\section*{Ziman's resistivity formula when the ions can take up energy}

Ziman's formula for a liquid metal treats every electron collision as elastic. This guide locates that assumption, removes it and evaluates the first correction. At each \textbf{Predict} prompt, stop and write down your answer before reading on.

\subsection*{The formula and its conventions}

SI units are used, with $e>0$ and $\beta=1/(k_BT)$. There are $N$ ions of mass $M$ in volume $V$, with $\Omega_0=V/N$. The free electrons have density $n=k_F^3/(3\pi^2)$, mass $m$ and Fermi velocity $v_F=\hbar k_F/m$. An electron scattered from $\mathbf k$ to $\mathbf k'$ changes its wavevector by $q=|\mathbf k'-\mathbf k|=2k_Fx$. The screened form factor $w(q)$ is an energy: the matrix element of the ionic potential is $w(q)/N$ times $\sum_j e^{-i\mathbf q\cdot\mathbf R_j}$. Ziman's result is
\begin{equation}
\rho_Z=C\int_0^1 4x^3\,S(q)\,w(q)^2\,dx,\qquad
C=\frac{3\pi\Omega_0}{\hbar e^2v_F^2}.
\label{ziman}
\end{equation}

Let $S(q,\omega)$ be the spectrum of the ions' density fluctuations per ion, where $\hbar\omega$ is the energy given \emph{to the ions}, and let $\int S(q,\omega)\,d\omega=S(q)$. In the Born approximation the transition rate is
\begin{equation}
W_{\mathbf k\mathbf k'}=\frac{2\pi}{\hbar}\frac{w(q)^2}{N}
\int d\omega\,S(q,\omega)\,\delta(E_{k'}-E_k+\hbar\omega).
\label{rate}
\end{equation}

\textbf{Predict.} Which quantity in this rate must be dropped to make the collisions elastic?

It is $\hbar\omega$ in the delta function. The frequency integral then gives $S(q)$, and the motion of the ions disappears from the problem.

\subsection*{Where the assumption enters}

Keep $\hbar\omega$. Displace the Fermi distribution so that the electrons drift at a small velocity $v$, while the ions stay in equilibrium at rest. In a steady state the electric force density $\rho n^2e^2v$ balances the momentum lost to the ions. Detailed balance, linearisation in $v$ and isotropy give
\begin{equation}
\rho\,n^2e^2=\frac{\beta\hbar^2}{6V}
\sum_{\sigma,\mathbf k,\mathbf k'}q^2 f(E_k)\,[1-f(E_{k'})]\,W_{\mathbf k\mathbf k'},
\label{balance}
\end{equation}
where $\sigma$ is the spin and $f$ the equilibrium Fermi function.

Take $k_BT$ and $\hbar|\omega|$ to be small compared with the Fermi energy $E_F$, so that the density of states and $q$ can be evaluated on the Fermi sphere. The remaining energy integral is
\begin{equation}
\int_{-\infty}^{\infty} f(E)\,[1-f(E-\hbar\omega)]\,dE
=\frac{\hbar\omega}{e^{\beta\hbar\omega}-1}.
\label{energy}
\end{equation}
The density of states per spin and volume is $mk_F/(2\pi^2\hbar^2)$, and the average over scattering angles is $\int_0^1 2x\,dx$. Inserting both reproduces the prefactor $C$, but with $S(q)$ replaced by
\begin{equation}
S_R(q)=\int d\omega\,S(q,\omega)\,
\frac{\beta\hbar\omega}{e^{\beta\hbar\omega}-1}.
\label{sr}
\end{equation}
The elastic assumption sets the last factor to 1.

The displaced distribution solves the elastic problem in the thin thermal layer. Equation \eqref{balance} is also Kohler's variational expression for this trial distribution. Since the linearised collision operator is symmetric and non-negative, that expression is stationary at the elastic solution. A distortion of the distribution by weak inelasticity therefore does not alter the first correction.

\subsection*{The first correction}

Expand the thermal factor with $u=\beta\hbar\omega$:
\begin{equation}
\frac{u}{e^u-1}=1-\frac u2+\frac{u^2}{12}+O(u^4).
\label{expand}
\end{equation}

\textbf{Predict.} Does the term linear in $u$ average to zero?

It does not. An ion struck by an electron recoils, so the mean energy transfer is positive. For velocity-independent interactions between the ions, the f-sum rule gives the first moment. The second moment is needed at leading order in $\hbar$, where the ionic velocities are independent and Maxwellian:
\begin{equation}
\int\omega S(q,\omega)\,d\omega=\frac{\hbar q^2}{2M},\qquad
\int\omega^2S(q,\omega)\,d\omega=\frac{q^2k_BT}{M}+O(\hbar^2).
\label{moments}
\end{equation}

\textbf{Predict.} Recoil lowers $S_R$ and the spread of energy transfers raises it. Which effect wins?

With $a(q)=\hbar^2q^2/(2Mk_BT)$, recoil contributes $-a/2$ and the spread contributes $+a/6$. Through order $\hbar^2$, with the liquid's own equal-time $S(q)$ kept intact,
\begin{equation}
S_R(q)=S(q)-\frac{a(q)}3
=S(q)-\frac{\hbar^2q^2}{6Mk_BT}.
\label{result}
\end{equation}
Recoil wins. The subtraction contains no structure factor, so the arrangement of the ions does not affect it. Writing $a_F=a(2k_F)$, the resistivity becomes $\rho=\rho_Z-\Delta\rho$ with
\begin{equation}
\Delta\rho=C\,\frac{a_F}{3}\int_0^1 4x^5\,w(q)^2\,dx .
\label{shift}
\end{equation}

\subsection*{How large it is in a model of liquid aluminium}

Consider a model liquid at 1000 K with the aluminium ion mass, 26.98 amu, and a given resistivity of 24 microohm cm. Its assumed valence is $Z=3$ and its assumed ion density is 53 nm$^{-3}$. These values give $k_F=16.8$ nm$^{-1}$ and $E_F=10.7$ eV.

For the form factor, take an empty-core ion with an assumed core radius $r_c=0.059$ nm and Thomas--Fermi screening. The bare form factor is $-Ze^2\cos(qr_c)/(\varepsilon_0\Omega_0q^2)$. Dividing it by $1+4k_F/(\pi a_0q^2)$, where $a_0$ is the Bohr radius, and using neutrality, $n=Z/\Omega_0$, gives
\begin{equation}
w(q)=-\frac{2E_F}{3}\,
\frac{\cos(2k_Fr_cx)}{1+\pi a_0k_Fx^2}.
\label{form}
\end{equation}
At $x=0$ this has the screened limit $w(0)=-2E_F/3$.

\textbf{Predict.} Must you now choose a model for $S(q)$?

You need not. Equation \eqref{shift} requires the form factor alone, and the given resistivity sets the scale for comparison. The expansion parameter at the largest momentum transfer is $a_F=0.0101$. The correction is
\begin{equation}
\Delta\rho=0.0540\ \text{microohm cm},\qquad
\frac{\Delta\rho}{\rho}=0.23\ \text{percent}.
\label{size}
\end{equation}
In this model, letting the ions take up energy lowers the resistivity by less than 1 percent of the given value.

\subsection*{Check the coefficient yourself}

Free ions with Maxwellian velocities have $S(q)=1$. Their energy transfers, in units of $k_BT$, follow a Gaussian with mean $a$ and variance $2a$.

\textbf{Predict.} What should $1-S_R$ be at $q=2k_F$?

Equation \eqref{result} gives $a_F/3=0.00337$. Integrating the full thermal factor over the Gaussian, without expanding it, gives 0.00336.

$a(q)$ is varied in the figure, which shows $1-S_R$ for free ions, with $S(q)=1$ held fixed, from the full thermal factor and from the first correction $a/3$. At the marked value $a_F=0.0101$ of the model liquid the two curves lie on top of each other. Towards large $a$ the first correction rises above the full result, which levels off.

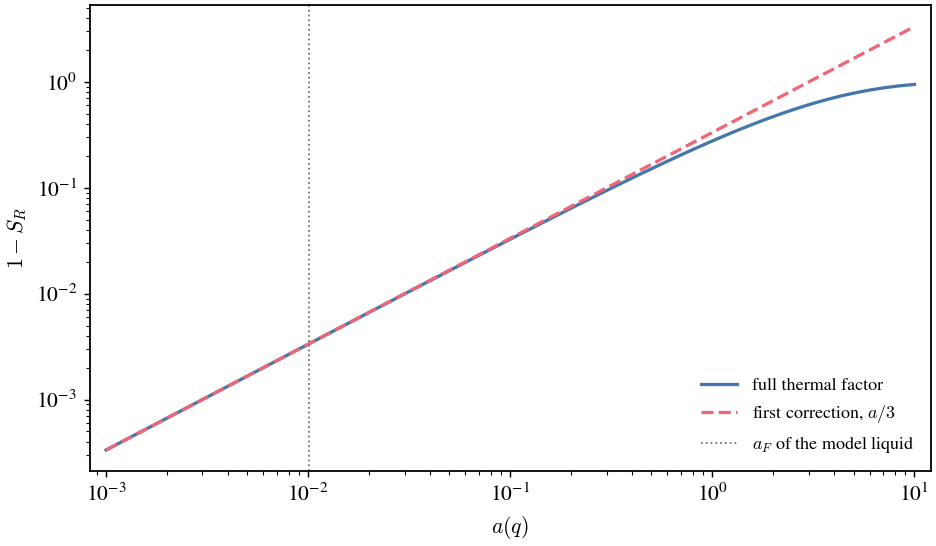

\textbf{Predict.} Now double the temperature while holding the density and $w(q)$ fixed. What happens to $\Delta\rho$?

It halves, because $a_F$ is proportional to $1/T$. Doubling the ion mass at fixed temperature has the same effect: heavier ions recoil with less energy, and the elastic formula is recovered as $M\to\infty$.